IDEAL LATERAL FIGURE OF MERIT

1. STATEMENT

A lateral drift region carries electrons of sheet density n_s and mobility μ in the on-state. In the off-state it is fully depleted and blocks with an in-plane field of constant magnitude E_c and constant direction. Its specific on-resistance is

(1)  R_sp = V_B² / (q μ n_s E_c²),

and its figure of merit is therefore

(2)  V_B² / R_sp = q μ n_s E_c².

The drift length does not appear in (2). The figure of merit is proportional to the sheet conductance σ = q μ n_s and to the square of the critical field.

Conventions. The elementary charge q is positive. V_B is the voltage across the drift region at which the largest in-plane field magnitude reaches E_c. R is the small-signal on-resistance of the drift region, A is its area in the wafer plane, and R_sp = R A. Contacts and the gated channel belong to neither R nor A. Potentials are measured from the gate-side edge, and the drain-side edge is positive.

2. A MODEL ALUMINIUM GALLIUM NITRIDE CHANNEL

Sheet 1 models an AlGaN channel with low mobility and high critical field. Its parameters are assumed: μ = 250 cm²/(V s), n_s = 10¹³ cm⁻² and E_c = 5 × 10⁶ V/cm. Sheet 2 is a comparison model with the same n_s, an assumed mobility of 2000 cm²/(V s) and an assumed critical field of 2.5 × 10⁶ V/cm. Both are designed for V_B = 2000 V.

Sheet 1:
  sheet conductance σ = 4.01 × 10⁻⁴ S
  drift length V_B/E_c = 4 µm
  specific on-resistance = 3.99 × 10⁻⁴ Ω cm²
  figure of merit = 1.00 × 10¹⁰ W/cm²

Sheet 2:
  sheet conductance σ = 0.00320 S
  drift length V_B/E_c = 8 µm
  specific on-resistance = 2.00 × 10⁻⁴ Ω cm²
  figure of merit = 2.00 × 10¹⁰ W/cm²

Sheet 1 needs the shorter drift region, yet it has the smaller figure of merit. By (2), at equal n_s, it would draw level with sheet 2 if its critical field were

  E_c,2 √(μ₂/μ₁) = 7.07 × 10⁶ V/cm.

The assumed critical field of sheet 1 lies below this value. The gain in E_c² therefore does not repay the loss in mobility in this model.

3. COROLLARIES

Corollary A, upper bound. Let a planar drift region of any shape have constant σ, two equipotential edges, and insulating edges elsewhere. If its in-plane off-state field nowhere exceeds E_c, then

(3)  V_B² / R_sp ≤ σ E_c².

Corollary B, net charge in a strip. Let a strip of length L retain a uniform net positive sheet charge ρ after depletion. Let the lateral flux be confined to a slab of height D and permittivity ε, with the lateral field uniform over that height. Then, for λ = ρ L/(ε D E_c) between 0 and 1,

(4)  V_B = E_c L (1 − λ/2),  V_B² / R_sp = σ E_c² (1 − λ/2)².

Corollary C, circular layout. Let the equipotential edges be full circles of radii a and κa, with κ > 1. If the depleted ring has no net charge and its flux stays in the plane, then

(5)  V_B² / R_sp = σ E_c² · 2 ln κ / (κ² − 1).

If field shaping instead gives the radial field the magnitude E_c at every radius, then

(6)  V_B² / R_sp = σ E_c² · 2(κ − 1) / [(κ + 1) ln κ].

Corollary D, complete device. Let a strip have additional series resistance r/W, where W is its width, and additional length ℓ that blocks no voltage. Then the figure of merit based on total resistance and total area is

(7)  V_B² / R_sp,total = σ E_c² / [(1 + rσ/L)(1 + ℓ/L)],  L = V_B/E_c.

4. FIRST DERIVATION: FIELD INTEGRAL AND DRIFT CURRENT

This route computes the blocking voltage and the resistance separately, then eliminates the length that they share.

Let the drift region be a rectangle of length L and width W. The coordinate x runs from 0 at the gate-side edge to L at the drain-side edge.

Step 1, off-state. The potential U(x) rises towards the drain with slope dU/dx = E_c. Integration from edge to edge gives

  V_B = ∫₀ᴸ E_c dx = E_c L.

Hence the required length is L = V_B/E_c.

Step 2, on-state current. Apply a small voltage V, and let φ(x) be the on-state potential. Electrons drift towards the drain at speed

  v = μ dφ/dx.

During a time dt, the electrons within a distance v dt cross a line of width W. They carry a charge of magnitude q n_s W v dt, so the current magnitude is

  I = q n_s W μ dφ/dx = σ W dφ/dx.

In the steady state no charge accumulates between two such lines, so I is the same at every x. Solving for the slope and integrating gives

  V = ∫₀ᴸ I/(σW) dx = I L/(σW).

Therefore R = V/I = L/(σW).

Step 3, area. The drift region occupies A = L W. Its specific resistance is

  R_sp = [L/(σW)] · L W = L²/σ.

One factor L comes from the current path, the other from the occupied area. The width cancels.

Step 4, elimination. Inserting L = V_B/E_c gives

  R_sp = V_B²/(σE_c²) = V_B²/(q μ n_s E_c²).

This is (1), and rearrangement gives (2). ∎

5. SECOND DERIVATION: POTENTIAL SCALING AND JOULE POWER

This route evaluates neither the drift length nor the resistance from its geometrical formula. It shows that the two states have proportional potentials, then equates the electrical input power to the heat produced in the sheet.

Let Ω be the drift region, with area A. Its boundary consists of a gate-side edge, a drain-side edge and insulating side edges. Let n be the outward unit normal in the plane and ∂ₙ the derivative along it.

Step 1, off-state potential. At breakdown, U equals 0 on the gate-side edge and V_B on the drain-side edge. Its gradient is a constant vector of magnitude E_c, parallel to the side edges. Consequently

  ∇²U = 0 in Ω,  ∂ₙU = 0 on the side edges.

Step 2, on-state potential. The on-state sheet current density is K = −σ∇φ. Charge conservation requires ∇·K = 0. Since σ is constant, ∇²φ = 0. No current crosses the side edges, so ∂ₙφ = 0 there. On the other edges φ equals 0 and V.

The function (V/V_B)U satisfies the same equation and the same edge conditions. To show that it equals φ, let w be the difference of two solutions. Then w = 0 on the equipotential edges, ∂ₙw = 0 on the side edges, and ∇²w = 0. The divergence theorem gives

  ∫_Ω |∇w|² dA = ∮ w ∂ₙw ds − ∫_Ω w ∇²w dA = 0.

Hence ∇w = 0, so w is constant in the connected region. It vanishes on the equipotential edges and therefore everywhere. This proves

  φ = (V/V_B) U,  |∇φ| = (V/V_B) E_c.

Step 3, energy balance. Joule heat per unit area is K·(−∇φ) = σ|∇φ|². Applying the divergence theorem to φ∇φ gives

  ∫_Ω σ|∇φ|² dA = σ ∮ φ ∂ₙφ ds = V σ ∫_drain ∂ₙφ ds.

The gate-side edge contributes nothing because φ = 0 there, and the side edges contribute nothing because ∂ₙφ = 0. The current entering through the drain-side edge is

  I = −∫_drain K·n ds = σ ∫_drain ∂ₙφ ds.

The total heat is therefore V I = V²/R.

Step 4, result. Insert the constant field magnitude from step 2:

  V²/R = σ (V/V_B)² E_c² A.

The test voltage V cancels. Division by A and multiplication by V_B² give

  V_B²/(R A) = σE_c² = q μ n_s E_c²,

which is (2), and hence (1). ∎

The power balance gives a direct numerical reading. For sheet 1 with V = 0.5 V across the drift region, the on-state field is 1250 V/cm and the heat per unit area is 626 W/cm². Multiplication by (V_B/V)² gives 1.00 × 10¹⁰ W/cm², the figure of merit listed in section 2. This is a scaling of the low-voltage ohmic power; the depleted off-state carries no such current.

6. WHAT EACH ROUTE ASSUMES

Shared premises. Both routes take n_s and μ as constant over the drift region in the on-state, with transport by drift. The test voltage is small enough for both quantities to remain independent of it. Both define breakdown by a field threshold E_c that does not depend on drift length. Both take the off-state field as uniform in the plane.

For a channel with fixed positive charge, full depletion alone does not ensure a uniform field. In the slab model of Corollary B, Gauss's law gives a uniform lateral field when the depleted stack has zero net sheet charge. The removed electrons must then leave fixed charges whose sum is zero.

First route. It assumes a rectangular strip with current along one coordinate. It uses the off-state field through its integral alone, so a varying field with mean magnitude Ē replaces E_c by Ē in (2). It also extends to a conductance σ(x) that varies along the strip. In that case R_sp = L ∫₀ᴸ dx/σ(x), and a uniform blocking field gives

(8)  V_B²/R_sp = E_c² · L / ∫₀ᴸ dx/σ(x).

The harmonic mean of the sheet conductance thus replaces σ. For σ(x) = σ₀(1 + x/L), this mean is σ₀/ln 2.

Second route. It assumes that the off-state and on-state potentials obey the same equation with proportional edge values. Constant σ supplies this property when the blocking field is uniform. If σ varies along a strip, current continuity makes σ dφ/dx constant, so φ is no longer proportional to the linear off-state potential and step 2 no longer applies. In return, the energy method does not need current flow to be one-dimensional in its power balance. That balance leads to the bound for arbitrary planar shapes proved next.

7. PROOFS OF THE COROLLARIES

Proof of A. Let φ be the on-state potential for an applied voltage V_B, computed with the low-voltage constant σ. Since the resistance belongs to a linear problem, this scaling leaves R unchanged. Let U be the in-plane off-state potential at the same voltage, and put w = U − φ. Then w = 0 on both equipotential edges. Expanding the square gives

  ∫_Ω |∇U|² dA = ∫_Ω |∇φ|² dA + ∫_Ω |∇w|² dA + 2∫_Ω ∇w·∇φ dA.

The last integral equals ∮ w ∂ₙφ ds − ∫_Ω w ∇²φ dA. It vanishes because w = 0 on the equipotential edges, ∂ₙφ = 0 on the insulating edges, and ∇²φ = 0 inside. The energy balance of section 5 therefore gives

  V_B²/R = σ∫_Ω |∇φ|² dA ≤ σ∫_Ω |∇U|² dA ≤ σE_c²A.

Division by A proves (3). A uniform field reaches the bound by (2). ∎

Proof of B. Apply Gauss's law to a slab between x and x + dx, with no flux through its top or bottom. The field points from drain to gate, so its x-component is −E. The balance is

  −εD dE/dx = ρ.

The field magnitude is largest at the gate-side edge. Setting it equal to E_c there gives

  E(x) = E_c − ρx/(εD).

It remains non-negative when λ ≤ 1. Integration gives

  V_B = E_cL − ρL²/(2εD) = E_cL(1 − λ/2).

The on-state result R_sp = L²/σ is unchanged, which proves (4). ∎

For sheet 1, assume a net charge equal to the fraction 0.1 of q n_s, a slab height of 1000 nm and a relative permittivity of 10. At the drift length listed in section 2, λ = 0.145. The blocking voltage becomes 1860 V, and the figure of merit is multiplied by 0.860.

Proof of C. A ring of radius s and radial width ds has resistance ds/(2πσs). Integration from a to κa gives

  R = ln κ/(2πσ).

The area is A = πa²(κ² − 1). With no net charge and in-plane flux, sE(s) is constant, so E(s) = E_c a/s and V_B = E_c a ln κ. Hence

  V_B²/(RA) = E_c²a²(ln κ)² · 2πσ / [ln κ · πa²(κ² − 1)],

which reduces to (5). With constant radial magnitude E_c, the voltage is V_B = E_c a(κ − 1). The same R and A then give (6). ∎

For κ = 2, the factor multiplying σE_c² is 0.462 in (5) and 0.962 in (6). The shaped field raises the figure of merit of this ring, and both values obey (3). The in-plane divergence of a radial field with constant magnitude E_c has the magnitude (1/s) d(sE_c)/ds = E_c/s, which is not zero. By Gauss's law, the second profile therefore requires net charge in the ring or flux that leaves the plane.

Proof of D. The total resistance is (L/σ + r)/W, and the total area is (L + ℓ)W. Their product is

  R_sp,total = (L²/σ)(1 + rσ/L)(1 + ℓ/L).

Dividing V_B² = E_c²L² by this product proves (7). ∎

Assume r = 0.5 Ω cm and ℓ = 4000 nm for both model sheets. The total figures of merit are 3.34 × 10⁹ W/cm² for sheet 1 and 4.45 × 10⁹ W/cm² for sheet 2. The advantage of sheet 2 falls from a factor of 2 for the drift region to 1.33 for the complete device. In (7), its larger σ/L increases the series-resistance penalty by more than its longer drift region reduces the area penalty. The ranking of the two models remains the same.

Equation (7) of Corollary D is plotted against the design voltage V_B for both model sheets, with r = 0.5 Ω cm, ℓ = 4000 nm and the sheet parameters of section 2 held fixed. At low V_B the two curves nearly coincide; as V_B rises they separate and approach their drift-region values from below. Sheet 2 stays above sheet 1 over the whole range shown.

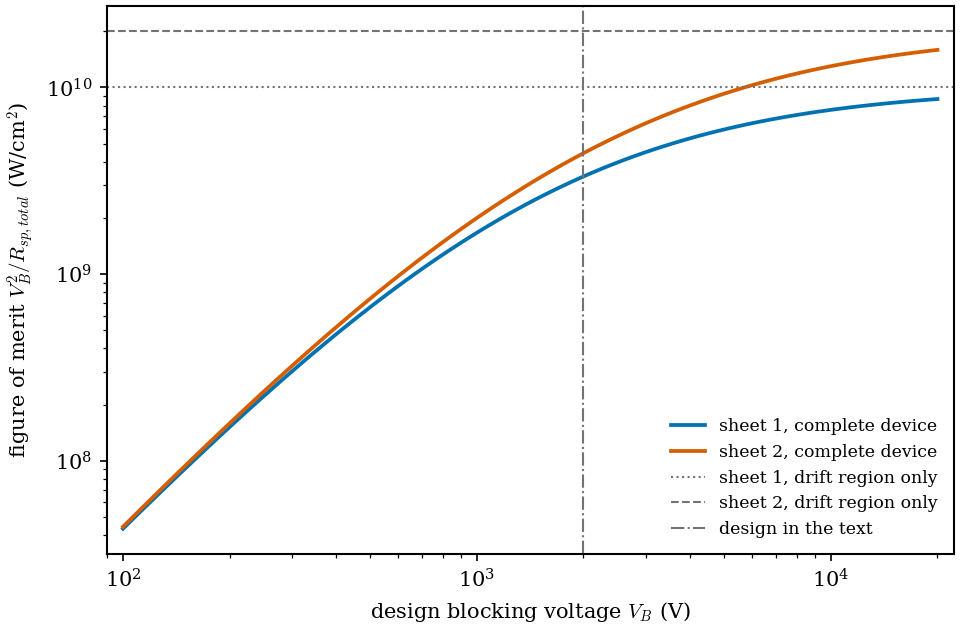

